## Model and premises

**Student:** A uniform chain with one orbital and one electron per site has a half-filled band. How can a local density approximation built on the orbitals of that band give it a gap?

**Lecturer:** Through a jump of the exchange–correlation potential at one electron per site. To derive it, take a ring of $L$ sites with the Hubbard Hamiltonian

$$\hat H=-t\sum_{i,\sigma}\left(c^\dagger_{i\sigma}c_{i+1,\sigma}+c^\dagger_{i+1,\sigma}c_{i\sigma}\right)+U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}+\sum_i v_i\hat n_i. \tag{1}$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$. The hopping is $t>0$, the repulsion is $U\ge0$, and I write $u=U/t$. The temperature is zero and there is no magnetic field. I take $L=4m+2$ with a positive integer $m$, so that the ring has two sublattices and the half-filled band is a closed shell.

For the uniform ring, $v_i=0$, call the ground-state energy of $N$ electrons $E(N)$. Its value per site for $L\to\infty$ at fixed $n=N/L$ is $e(n,U)$, with $0\le n\le2$. The gap at half filling is defined by total energies:

$$\Delta=\lim_{L\to\infty}\left[E(L+1)+E(L-1)-2E(L)\right]. \tag{2}$$

**Student:** And how much do you take without proof?

**Lecturer:** The Kohn–Sham construction, and three results of the Lieb–Wu solution of the uniform ring by the Bethe ansatz, all for $L\to\infty$. The first is the energy per site at half filling,

$$e_{\rm LW}=e(1,U)=-4t\int_0^\infty\frac{J_0(x)J_1(x)}{x\,(1+e^{ux/2})}\,dx, \tag{3}$$

where $J_0$ and $J_1$ are Bessel functions. The second is the chemical potential for removing an electron,

$$\mu_{\rm LW}=\lim_{L\to\infty}\left[E(L)-E(L-1)\right]=2t-4t\int_0^\infty\frac{J_1(x)}{x\,(1+e^{ux/2})}\,dx. \tag{4}$$

The third is that the gap (2) is positive for every $U>0$. The functional will be built from (3). The other two results are kept for testing it.

## The local approximation on a lattice

**Student:** There is no electron gas in (1). What is the density, and what does "local" refer to?

**Lecturer:** The density is the set of site occupations $n_i=\langle\hat n_i\rangle$. Let $F[n]$ be the minimum of the hopping plus interaction energy over all states, mixed ones included, with these occupations. Let $T_s[n]$ be the same minimum at $U=0$. The ground-state energy is the minimum over the occupations of $F[n]+\sum_i v_in_i$, which I write as

$$E[n]=T_s[n]+\frac U4\sum_i n_i^2+E_{xc}[n]+\sum_i v_in_i. \tag{5}$$

This defines $E_{xc}$. By convention my Hartree term is the mean-field repulsion of opposite spins, $U(n_i/2)^2$ on each site. I assume that the occupations are those of a non-interacting ground state in some site potential. Where the derivative exists, stationarity of (5) identifies that Kohn–Sham potential, up to a constant, as

$$v_{s,i}=v_i+\frac{Un_i}{2}+\frac{\partial E_{xc}}{\partial n_i}.$$

For the infinite uniform chain, $F/L$ is $e(n,U)$ and $T_s/L$ is $e(n,0)$. Its exchange–correlation energy per site is therefore

$$e_{xc}(n)=e(n,U)-e(n,0)-\frac{Un^2}{4}. \tag{6}$$

The first approximation gives each site the value that a uniform chain would have at that site's occupation:

$$E_{xc}^{\rm LDA}[n]=\sum_i e_{xc}(n_i),\qquad v_{xc}(n_i)=e_{xc}'(n_i). \tag{7}$$

The uniform Hubbard chain thus serves as the reference system, and (7) with Bethe-ansatz input is the Bethe-ansatz LDA.

## The energy below half filling

**Student:** But (6) needs the energy at every filling, and (3) gives it at a single one.

**Lecturer:** We can compute two more cases directly. At $U=0$ the levels are $-2t\cos k$, with the wave number $k$ in units of the inverse lattice spacing. Each level holds two electrons, so the occupied range is $|k|<\pi n/2$ and

$$e(n,0)=2\int_{-\pi n/2}^{\pi n/2}\frac{dk}{2\pi}\,(-2t\cos k)=-\frac{4t}{\pi}\sin\frac{\pi n}{2},\qquad 0\le n\le2. \tag{8}$$

For $U\to\infty$ and $n\le1$, double occupancy is excluded. Cut one bond of the ring, which changes the energy per site by an amount of order $t/L$. On the resulting open chain, hopping between neighbours cannot carry one electron past another, so the sequence of spins is conserved. For each sequence the charges hop as spinless fermions. These fill $|k|<\pi n$ with one particle per level:

$$e(n,\infty)=\int_{-\pi n}^{\pi n}\frac{dk}{2\pi}\,(-2t\cos k)=-\frac{2t}{\pi}\sin\pi n,\qquad 0\le n\le1. \tag{9}$$

Both results are the energy of a band that holds $b$ particles per level, with $b=2$ in (8) and $b=1$ in (9). For intermediate $U$, I let $b$ be a real number that depends on $u$ but not on $n$:

$$\tilde e(n,U)=b\int_{-\pi n/b}^{\pi n/b}\frac{dk}{2\pi}\,(-2t\cos k)=-\frac{2tb}{\pi}\sin\frac{\pi n}{b},\qquad 0\le n\le1. \tag{10}$$

**Student:** Agreement at the two ends doesn't prove anything about the middle.

**Lecturer:** It doesn't. Equation (10) is the second approximation, and the tilde distinguishes it from the true $e(n,U)$. I fix its parameter by demanding $\tilde e(1,U)=e_{\rm LW}$, that is,

$$g(b)\equiv\frac{2b}{\pi}\sin\frac{\pi}{b}=4\int_0^\infty\frac{J_0(x)J_1(x)}{x\,(1+e^{ux/2})}\,dx. \tag{11}$$

**Student:** That is a transcendental equation. Why should it have a root between 1 and 2, and why not several?

**Lecturer:** Put $\theta=\pi/b$, which lies between $\pi/2$ and $\pi$ for $1\le b\le2$. Then

$$g'(b)=\frac2\pi\left(\sin\theta-\theta\cos\theta\right). \tag{12}$$

On this interval $\sin\theta$ and $-\theta\cos\theta$ are both non-negative, and they do not vanish together. So $g$ rises strictly from $g(1)=0$ to $g(2)=4/\pi$.

The right side of (11) is $-e_{\rm LW}/t$, and we can bound it. The interaction is a non-negative operator, so $e_{\rm LW}\ge e(1,0)=-4t/\pi$. A state with one electron fixed on each site has zero hopping energy and zero interaction energy, so the variational principle gives $e_{\rm LW}\le0$. The right side therefore lies in the range of $g$, and there is one root in $1\le b\le2$.

At $U=0$ that root is $b=2$. For $U\to\infty$ the integral tends to zero and $b\to1$. Thus (10) reproduces (8), (9) and the half-filled energy (3).

## The energy above half filling

**Student:** Why not keep using (10) for $n>1$?

**Lecturer:** With more electrons than sites, at least $N-L$ sites are doubly occupied. That costs at least $U(n-1)$ per site, which grows without bound with $U$, whereas (10) stays bounded. A symmetry supplies the continuation. Apply the unitary particle–hole transformation

$$c_{i\sigma}\to(-1)^i\,c^\dagger_{i\sigma}$$

to the uniform ring. Neighbouring sites have opposite signs, also across the closing bond, because $L$ is even. A hopping term transforms as

$$c^\dagger_{i\sigma}c_{i+1,\sigma}\to-c_{i\sigma}c^\dagger_{i+1,\sigma}=c^\dagger_{i+1,\sigma}c_{i\sigma},$$

so the hopping sum is unchanged. Each occupation goes as $\hat n_{i\sigma}\to1-\hat n_{i\sigma}$, and hence

$$\hat n_{i\uparrow}\hat n_{i\downarrow}\to1-\hat n_i+\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

Summing over sites gives $\hat H\to\hat H+U(L-\hat N)$, where $\hat N$ counts the electrons. A state with $N$ electrons becomes one with $2L-N$, on which the added term has the value $U(N-L)$. A unitary transformation preserves eigenvalues, so

$$E(N)=E(2L-N)+U(N-L). \tag{13}$$

Dividing by $L$ gives $e(n,U)=e(2-n,U)+U(n-1)$. I impose the same relation on the interpolation:

$$\tilde e(n,U)=-\frac{2tb}{\pi}\sin\frac{\pi(2-n)}{b}+U(n-1),\qquad 1\le n\le2. \tag{14}$$

The branches (10) and (14) have the same value at $n=1$, so the energy is continuous.

## The discontinuity

**Student:** Their slopes need not agree, though.

**Lecturer:** Differentiate each branch. In (14) the inner derivative of $2-n$ reverses the sign of the cosine:

$$\frac{\partial\tilde e}{\partial n}=\begin{cases}-2t\cos\dfrac{\pi n}{b}, & n<1,\\ U+2t\cos\dfrac{\pi(2-n)}{b}, & n>1.\end{cases} \tag{15}$$

The limits at $n=1$ from below and from above are

$$\mu_-=-2t\cos\frac\pi b,\qquad \mu_+=U+2t\cos\frac\pi b=U-\mu_-. \tag{16}$$

Now use $\tilde e$ in (6). From (15) we must subtract the slope of (8), which is $-2t\cos(\pi n/2)$, and the Hartree potential $Un/2$:

$$v_{xc}(n)=\begin{cases}-2t\cos\dfrac{\pi n}{b}+2t\cos\dfrac{\pi n}{2}-\dfrac{Un}{2}, & n<1,\\ U+2t\cos\dfrac{\pi(2-n)}{b}+2t\cos\dfrac{\pi n}{2}-\dfrac{Un}{2}, & n>1.\end{cases} \tag{17}$$

At $n=1$ the term $\cos(\pi n/2)$ vanishes, which leaves

$$v_{xc}(1^\pm)=\pm\left(\frac U2+2t\cos\frac\pi b\right).$$

The potential therefore jumps by

$$\boxed{\;\Delta_{xc}=v_{xc}(1^+)-v_{xc}(1^-)=U+4t\cos\frac{\pi}{b}\;} \tag{18}$$

**Student:** I suspect you made that jump yourself by gluing two functions together.

**Lecturer:** The gluing rule (13) is a property of the Hamiltonian, and it does not force a kink. By (16) the jump is $U-2\mu_-$, which vanishes if the slope from below is $U/2$. That happens at $U=0$: with $b=2$, both branches are the single smooth function (8), and (18) gives zero. The size of the jump is set by the slope that (10) has at half filling.

**Student:** Then it could depend on your Hartree convention. I could have chosen $Un^2/2$.

**Lecturer:** That would add $-Un/2$ to both lines of (17). The added term is continuous at $n=1$ and cancels in the difference (18). The same holds for any continuously differentiable term moved between the Hartree and exchange–correlation energies.

## From the jump to the gap

**Student:** You have a jump in a potential. The gap (2) is a difference of total energies. Why are they related?

**Lecturer:** Evaluate the functional (5) on the uniform ring at the uniform occupations $n_i=N/L$, for $N=L-1$, $L$ and $L+1$. The Kohn–Sham potential is constant along the ring, so the orbitals are plane waves with $k=2\pi j/L$ for integer $j$. With $f(n)=\tilde e(n,U)-e(n,0)$, the Hartree and exchange–correlation terms add up to $Lf(N/L)$, and

$$E^{\rm LDA}(N)=T_s(N)+Lf(N/L).$$

At $N=L=4m+2$ the levels $j=-m,\dots,m$ are doubly occupied. The highest occupied level has $|k|=\pi/2-\pi/L$ and energy $-2t\sin(\pi/L)$. The lowest empty one has $|k|=\pi/2+\pi/L$ and energy $+2t\sin(\pi/L)$. An added electron enters the latter and a removed one leaves the former, so the second difference of $T_s$ is the Kohn–Sham gap,

$$\Delta_s(L)=4t\sin\frac\pi L. \tag{19}$$

The second difference of the total energy is then

$$\Delta^{\rm LDA}(L)=\Delta_s(L)+\frac{f(1+1/L)-f(1)}{1/L}-\frac{f(1)-f(1-1/L)}{1/L}. \tag{20}$$

For $L\to\infty$ the first term vanishes, and the two quotients become the slopes of $f$ on either side of $n=1$. Since $e(n,0)$ is smooth there, these slopes differ by $\mu_+-\mu_-$. Hence

$$\lim_{L\to\infty}\Delta^{\rm LDA}(L)=\mu_+-\mu_-=\Delta_{xc}. \tag{21}$$

With the occupations held uniform, the Kohn–Sham band is gapless in this limit, and the jump is the whole second difference of the energy. By the same argument, if $e_{xc}$ is differentiable at $n=1$, the second difference at uniform occupations tends to zero.

**Student:** Does the jump actually hold the filling at one electron per site?

**Lecturer:** It does if it is positive. Keep the occupations uniform, couple the chain to a reservoir of chemical potential $\mu$ and minimise $\tilde e(n,U)-\mu n$. For $0<n<1$,

$$\frac{\partial^2\tilde e}{\partial n^2}=\frac{2\pi t}{b}\sin\frac{\pi n}{b}>0,$$

because $b\ge1$. By (14) the upper branch is convex too. If $\Delta_{xc}>0$, the slope also increases across $n=1$, so $\tilde e$ is convex on the whole interval. The minimum then lies at $n=1$ for every $\mu$ between $\mu_-$ and $\mu_+$. The curve $n(\mu)$ has a plateau of width $\Delta_{xc}$, on which the compressibility $dn/d\mu$ is zero.

## Comparison with the Mott gap

**Student:** So (18) is the Mott gap of the Hubbard chain. After all, you fitted to the Lieb–Wu solution.

**Lecturer:** I fitted the value of the energy at $n=1$, and the gap depends on its slope. To find the true gap, put $N=L+1$ in (13), which gives $E(L+1)=E(L-1)+U$. Definition (2) then becomes $U-2\mu_{\rm LW}$, and with (4),

$$\Delta_{\rm LW}=U-4t+8t\int_0^\infty\frac{J_1(x)}{x\,(1+e^{ux/2})}\,dx. \tag{22}$$

This gap also comes entirely from exchange and correlation. The true ring has ground states of uniform occupation, so its Kohn–Sham gap is again (19), and the second difference of its Hartree energy $UN^2/(4L)$ is $U/(2L)$. Both vanish for $L\to\infty$. But the values of (18) and (22) differ by

$$\Delta_{\rm LW}-\Delta_{xc}=2\left(\mu_--\mu_{\rm LW}\right), \tag{23}$$

and condition (11) does not require this to be zero.

**Student:** It might still be zero. Show me that it isn't.

**Lecturer:** Take strong coupling first. For $u\gg1$ the exponential restricts the integrals to $x$ of order $1/u$. There both $J_0J_1/x$ and $J_1/x$ equal $1/2+O(x^2)$, and

$$\int_0^\infty\frac{dx}{1+e^{ux/2}}=\frac{2\ln2}{u}.$$

So the integrals in (11) and (22) both equal $(\ln2)/u+O(u^{-3})$, and

$$\Delta_{\rm LW}=U-4t+8\ln2\,\frac{t^2}{U}+O\!\left(\frac{t^4}{U^3}\right). \tag{24}$$

For the interpolation put $b=1+\delta$. Equation (12) gives $g'(1)=2$, so (11) yields $\delta=(2\ln2)/u+O(u^{-2})$. Inserting $\cos(\pi/b)=-1+\pi^2\delta^2/2+O(\delta^3)$ into (18) gives

$$\Delta_{xc}=U-4t+8\pi^2(\ln2)^2\,\frac{t^3}{U^2}+O\!\left(\frac{t^4}{U^3}\right). \tag{25}$$

The terms $U-4t$ agree, but the interpolation lacks the term in $t^2/U$. At strong coupling it underestimates the gap by $8\ln2\;t^2/U$ to leading order, and its relative error tends to zero.

**Student:** It is also right at $U=0$. Surely it is then safe at weak coupling?

**Lecturer:** There it has the wrong sign. Differentiating (3) gives

$$\frac{de_{\rm LW}}{dU}=\frac12\int_0^\infty\frac{J_0(x)J_1(x)}{\cosh^2(ux/4)}\,dx.$$

Since $J_0J_1=-\tfrac12\,d(J_0^2)/dx$, with $J_0(0)=1$ and $J_0\to0$ at infinity, the integral tends to $1/2$ as $u\to0$. To first order, then, $e_{\rm LW}=-4t/\pi+U/4$.

Equation (12) gives $g'(2)=2/\pi$, so (11) reads $(2/\pi)(b-2)=-u/4$ to this order, or $b=2-\pi u/8$. Then $\pi/b=\pi/2+\pi^2u/32$ and $\cos(\pi/b)=-\pi^2u/32$, which turns (18) into

$$\Delta_{xc}\simeq\left(1-\frac{\pi^2}{8}\right)U,\qquad u\to0. \tag{26}$$

Because $\pi^2>8$, the jump is negative at sufficiently small positive $U$, whereas the Lieb–Wu gap is positive. With $\mu_+<\mu_-$, no chemical potential makes $n=1$ a minimum, and the plateau is lost.

**Student:** Which of your two approximations is to blame?

**Lecturer:** The interpolation (10). For the infinite chain at uniform occupations, the local form (7) returns by construction whatever $e(n,U)$ is put into (6), so it adds no error to the energy per site.

Equation (18) thus holds for the Hamiltonian (1) with $t>0$ and $U\ge0$, at zero temperature and zero field, under the approximations (7) and (10). Equation (21) requires in addition the infinite uniform chain, with the occupations held uniform. Reading the jump as the width of a plateau requires $\Delta_{xc}>0$.

## Numerical illustration

**Student:** Then give me numbers for a $\mathrm{Sr_2CuO_3}$ chain.

**Lecturer:** Represent it by a model: the infinite uniform chain (1), with one orbital and one electron per copper site. Take the assumed parameters $t$ = 0.5 eV and $U$ = 4 eV, so that $u$ = 8.0. The results belong to this model and are not measured properties of the compound.

The integral (3) gives $e_{\rm LW}/t$ = −0.3275. The root of (11) is $b$ = 1.170, and so $\cos(\pi/b)$ = −0.8981. By (17), the exchange–correlation potential steps from -1.102 eV just below half filling to 1.102 eV just above it. Equations (16) and (18) give the first column of results below, and (3), (4) and (22) give the second.

| Quantity, in eV | Bethe-ansatz LDA | Lieb–Wu |
|---|---|---|
| Energy per site at $n=1$ | -0.164 | -0.164 |
| Chemical potential for removal | 0.898 | 0.830 |
| Chemical potential for addition | 3.102 | 3.170 |
| Gap | 2.204 | 2.340 |

**Student:** The energies agree because you fitted them, but the removal potential is too high by 0.068 eV. By (23), the gap is too small by twice that.

**Lecturer:** Yes, by 0.14 eV, or 5.8 per cent of the Lieb–Wu value. For this model chain at uniform occupations the Kohn–Sham gap is zero, and the discontinuity of the local potential supplies a gap of 2.20 eV, against a Mott gap of 2.34 eV.

The jump dips below zero at weak repulsion, as (26) predicts, while the Mott gap stays positive: you can see this in the plot of (18) and (22) against $U$, with the hopping held at $t$ = 0.5 eV. At larger $U$ the jump turns positive and rises with the Lieb–Wu gap, but remains below it. The Kohn–Sham gap of the infinite uniform chain is zero throughout.

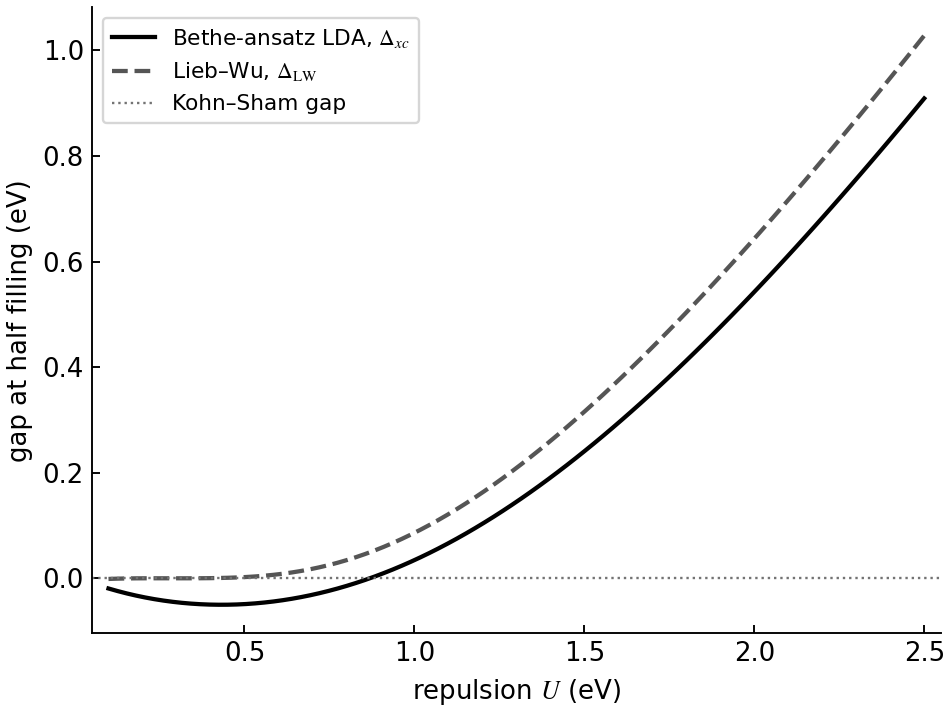

